# When oxygen vacancies stabilise a polar oxide

Removing oxygen from an oxide can reverse the order of two of its phases. This guide derives the oxygen pressure at which that happens. At each **Predict** prompt, cover the lines below it and write down your answer first.

## 1. The premises

A model of HfO$_2$ has two phases: a polar orthorhombic phase, labelled $o$, and a nonpolar monoclinic phase, labelled $m$. The premises are as follows.

1. **Equilibrium with a gas.** Each phase exchanges oxygen with an ideal O$_2$ gas at temperature $T$ and partial pressure $p$. The number of cations and the mechanical stress on the solid are fixed.
2. **Perfect phases.** Without vacancies, the free energy per formula unit of $o$ exceeds that of $m$ by $D>0$.
3. **Independent neutral vacancies.** Each formula unit has $n$ oxygen sites. A site is either occupied or vacant, and its state does not affect the energy of any other site. Because the vacancies are neutral, no electron chemical potential enters.
4. **One formation free energy per phase.** $E_i$ is the free energy needed to take an oxygen atom from a given site of phase $i$ and put it into the gas, as half an O$_2$ molecule, at temperature $T$ and reference pressure $p_0$. It includes vibrations and any internal states of the vacancy. It excludes the entropy of choosing which sites are vacant. All $n$ sites of a phase share the same $E_i$.
5. **Two uniform phases.** No other phase competes, and neither interfaces nor an applied electric field contribute.

"Stable" below means having the lower thermodynamic potential of the two phases. Three abbreviations keep the algebra short:

$$a_i=e^{-E_i/kT},\qquad R=e^{D/(nkT)},\qquad s=\sqrt{p/p_0}.$$

Since $D>0$, we have $R>1$.

## 2. What pressure does to one vacancy

**Predict.** If the pressure falls below $p_0$, does a vacancy become cheaper or dearer? Does its free energy change by $kT\ln(p/p_0)$ or by half of that?

The chemical potential of an ideal gas at fixed temperature obeys $\partial\mu_{\mathrm{O_2}}/\partial p=kT/p$. Integrating from $p_0$ to $p$ gives

$$\mu_{\mathrm{O_2}}(p)=\mu_{\mathrm{O_2}}(p_0)+kT\ln\frac{p}{p_0}.$$

One vacancy releases half a molecule, so its formation free energy at pressure $p$ is

$$\varepsilon_i(p)=E_i+\tfrac12 kT\ln\frac{p}{p_0}=E_i+kT\ln s.$$

The vacancy becomes cheaper as $p$ falls, and the factor is one half. The statistical weight of a vacant site, relative to an occupied one, is therefore

$$w_i=e^{-\varepsilon_i/kT}=\frac{a_i}{s}.$$

## 3. From one site to a whole phase

The solid exchanges oxygen with the gas, so the potential to compare is the free energy minus $\mu_{\mathrm O}$ times the number of oxygen atoms, where $\mu_{\mathrm O}=\tfrac12\mu_{\mathrm{O_2}}$. Let $g_i$ be this potential per formula unit of the perfect phase. Both perfect phases contain $n$ oxygen atoms per formula unit, so the term $-n\mu_{\mathrm O}$ cancels in the difference:

$$g_o-g_m=D\quad\text{at every } p.$$

**Predict.** A crystal of $M$ formula units has $nM$ oxygen sites. What is the sum over all arrangements of vacancies?

There are $\binom{nM}{v}$ ways to place $v$ vacancies, and each arrangement carries the weight $w_i^{\,v}$. The binomial theorem gives

$$\Xi_i=e^{-Mg_i/kT}\sum_{v=0}^{nM}\binom{nM}{v}w_i^{\,v}=e^{-Mg_i/kT}(1+w_i)^{nM}.$$

The potential per formula unit is $\omega_i=-(kT/M)\ln\Xi_i$, hence

$$\omega_i=g_i-nkT\ln\!\left(1+\frac{a_i}{s}\right).$$

The logarithm is positive, so vacancies lower the potential of both phases. The question is which phase gains more.

The same sum gives the mean fraction of vacant sites:

$$x_i=\frac{w_i}{1+w_i}=\frac{a_i}{s+a_i}.$$

## 4. Comparing the phases

Subtract the two potentials. The common factor $1/s$ cancels inside the logarithm:

$$\Delta(s)=\omega_o-\omega_m=D-nkT\ln\frac{s+a_o}{s+a_m}.$$

The polar phase is stable when $\Delta<0$.

**Predict.** Turn $\Delta<0$ into an inequality for $s$. At which steps does a sign need checking?

Divide by $nkT>0$ and exponentiate, which preserves the order:

$$\frac{s+a_o}{s+a_m}>R.$$

Multiply by $s+a_m>0$:

$$s+a_o>Rs+Ra_m.$$

Collect the terms in $s$:

$$s(R-1)<a_o-Ra_m.$$

Divide by $R-1>0$:

$$s<s^*,\qquad s^*=\frac{a_o-Ra_m}{R-1}.$$

Each multiplier was positive, so every step can also be read backwards.

## 5. When does a critical pressure exist?

By definition $s$ is positive for any $p>0$. If $a_o\le Ra_m$, then $s^*\le0$ and no pressure satisfies the inequality: the nonpolar phase is stable at every $p>0$.

**Predict.** Write the condition $a_o>Ra_m$ in terms of energies. Does the temperature appear explicitly?

Taking logarithms gives

$$-\frac{E_o}{kT}>\frac{D}{nkT}-\frac{E_m}{kT},$$

and multiplying by $kT$ gives

$$E_m-E_o>\frac Dn.$$

The factor $kT$ has dropped out, so temperature enters through the values of the free energies themselves. It is not enough that vacancies form more easily in the polar phase. The advantage per vacancy must exceed the perfect-phase penalty per oxygen site.

The limit of vanishing pressure shows why:

$$\lim_{s\to0}\Delta=D-nkT\ln\frac{a_o}{a_m}=D-n(E_m-E_o).$$

In this limit every site of the model is vacant, and each of the $n$ sites contributes the full advantage $E_m-E_o$. If even that total cannot repay $D$, no smaller vacancy content can.

When the condition holds, both $s$ and $s^*$ are positive, and squaring $s<s^*$ preserves the order. The polar phase is stable for $0<p<p^*$, with

$$\boxed{\;\frac{p^*}{p_0}=\left[\frac{a_o-Ra_m}{R-1}\right]^2,\qquad E_m-E_o>\frac Dn\;}$$

At $p=p^*$ the two potentials are equal, and above $p^*$ the nonpolar phase is stable.

## 6. Two checks on the meaning

### How many vacancies does the transition require?

**Predict.** Can the transition occur at an arbitrarily small vacancy fraction if $D$ and $T$ are fixed?

The occupied fraction is $1-x_i=s/(s+a_i)$. At $s=s^*$ the ratio of the two occupied fractions is therefore

$$\frac{1-x_m}{1-x_o}=\frac{s^*+a_o}{s^*+a_m}=R.$$

Since $x_m>0$, this gives $1-x_o<1/R$, or

$$x_o(p^*)>1-e^{-D/(nkT)}.$$

The answer is no. The lower bound depends on $D/(nkT)$ alone. Changing the formation free energies moves the critical pressure, but it cannot bring the vacancy fraction of the polar phase at the transition below this bound.

### What happens for a small penalty?

Keep $T$, $a_o$ and $a_m$ fixed, with $a_o>a_m$, and let $D\to0$. Then $R\to1$ and $(R-1)\,nkT/D\to1$, so

$$\frac{D}{nkT}\,s^*\to a_o-a_m.$$

Here $s^*$ grows without bound, and $x_i$ approaches $a_i/s^*$. To leading order the transition condition becomes

$$D=nkT\,(x_o-x_m).$$

The product $n(x_o-x_m)$ is the number of extra vacancies per formula unit in the polar phase. In this limit, each extra vacancy repays $kT$ of the penalty.

## 7. Numerical illustration: HfO$_2$ annealed at 900 K

The formula unit gives $n=2$. Take $p_0$ = 10⁵ Pa. The energies are assumed parameters of the model:

- penalty of the perfect polar phase, $D$ = 10 meV per formula unit;
- vacancy formation free energy in the polar phase, $E_o$ = 5.0 eV;
- vacancy formation free energy in the nonpolar phase, $E_m$ = 5.3 eV.

**Existence.** The advantage $E_m-E_o$ is 300 meV, while $D/n$ is 5 meV. The condition holds, so a critical pressure exists.

**Predict.** Formation free energies of several electronvolts face a thermal energy $kT$ of 77.6 meV. Will $p^*$ be a pressure that a gas gauge could read?

**Evaluation.** The ingredients are

- $R$ = 1.0666,
- $a_o$ = 1.00 × 10⁻²⁸,
- $a_m$ = 2.10 × 10⁻³⁰,
- $s^*$ = 1.47 × 10⁻²⁷.

Squaring $s^*$ and multiplying by $p_0$ gives

$p^*$ = 2.17 × 10⁻⁴⁹ Pa.

An ideal gas at this pressure and temperature would contain on average 1.74 × 10⁻²⁹ molecules in a cubic metre, which is less than one. The number is therefore best read as an oxygen chemical potential. Relative to its value at $p_0$,

$\mu_{\mathrm O}(p^*)-\mu_{\mathrm O}(p_0)=kT\ln s^*$ = −4.79 eV.

The derivation used the gas solely through $\mu_{\mathrm O}$, so any oxygen reservoir with this chemical potential puts the model at the same transition.

The curve of the polar phase bends down steeply towards low oxygen chemical potential and crosses the nonpolar one, which stays almost flat. Plotted are the potentials $\omega_o$ and $\omega_m$, both measured from $g_m$, at $T$ = 900 K with $D$ = 10 meV, $E_o$ = 5.0 eV and $E_m$ = 5.3 eV. The polar phase has the lower potential to the left of the crossing, and the nonpolar phase to the right.

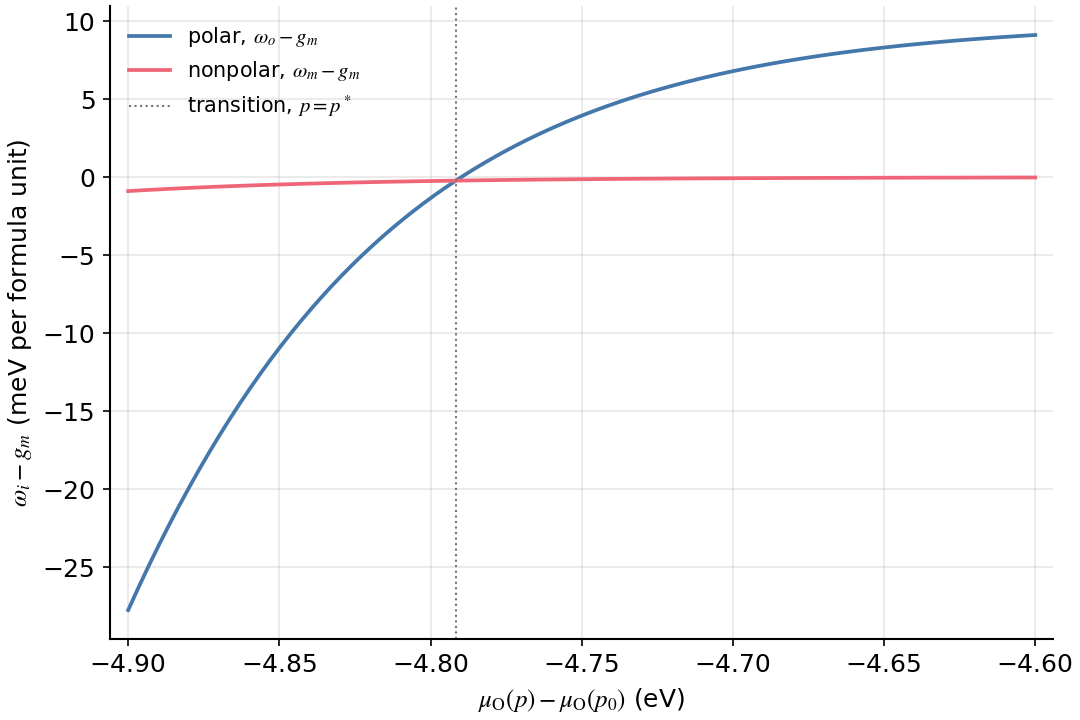

**Check on both sides.** The table evaluates $x_i=a_i/(s+a_i)$ and $\Delta(s)$ at three pressures.

| $p/p^*$ | $x_o$ | $x_m$ | $\Delta$ (meV per formula unit) | Stable phase |
|---|---|---|---|---|
| 1/10 | 0.177 | 0.00448 | −19.6 | polar |
| 1 | 0.0638 | 0.00142 | 0 | both |
| 10 | 0.0211 | 4.50 × 10⁻⁴ | 6.76 | nonpolar |

The sign of $\Delta$ changes in the predicted direction. At the transition, the polar phase has a vacant fraction of 0.0638 of its oxygen sites, above the lower bound $1-1/R$ = 0.0624. For these assumed energies, the model's polar phase is stable at 900 K when the oxygen chemical potential lies more than 4.79 eV below its value at $p_0$.